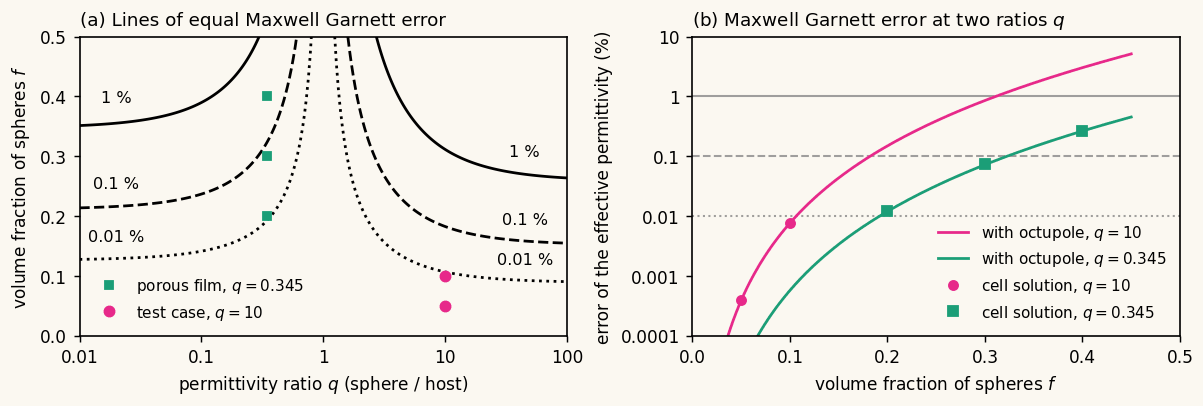

**Teodor:** Panel (a) tells me that Maxwell Garnett is a weak-contrast formula. The error lines plunge on both sides of $q=1$. I want ceramic spheres in a polymer, with a permittivity ratio $q$ near 100, so I'll need a full numerical solution.

**Nomvula:** I see a limit on filling, with contrast secondary. You could use the formula at $q=100$.

**Teodor:** With the lines falling like that?

**Nomvula:** Follow the solid one on the right, from $q=10$ to $q=100$. Ten times the contrast, and how much volume fraction do you lose?

**Teodor:** About 0.05. It's levelling off.

**Nomvula:** Because the spheres' response does. A sphere's dipole scales as $(q-1)/(q+2)$, which is 0.75 at $q=10$ and can never pass 1. The octupole, which the formula leaves out, saturates too.

**Teodor:** Then contrast can't keep pushing the line down. Up to a quarter spheres by volume, I'm within 1% at any ratio drawn.

**Nomvula:** Yes, for equal spheres on a simple cubic lattice in a static field. That's what was calculated here; a random packing would need its own test. And if your spheres are pores, look at how much higher the solid line ends on the left.

**Teodor:** What if I need 0.1%?

**Nomvula:** At fixed contrast and low filling, the error grows roughly as $f^{13/3}$, where $f$ is the volume fraction. Ten times less error therefore means dividing $f$ by $10^{3/13}\approx1.7$.

**Teodor:** The solid line ends near 0.26 on the right, so I'd expect 0.15 for the dashed one. And that's where it comes out.

**Nomvula:** So a tenfold stricter tolerance costs you only about 40% of the allowed filling.

**Teodor:** And a film with 40% pores, at $q=0.345$?

**Nomvula:** Find the top teal square in (a). Which two lines is it between?

**Teodor:** Good enough for me. I'll take the exact error from its twin in (b).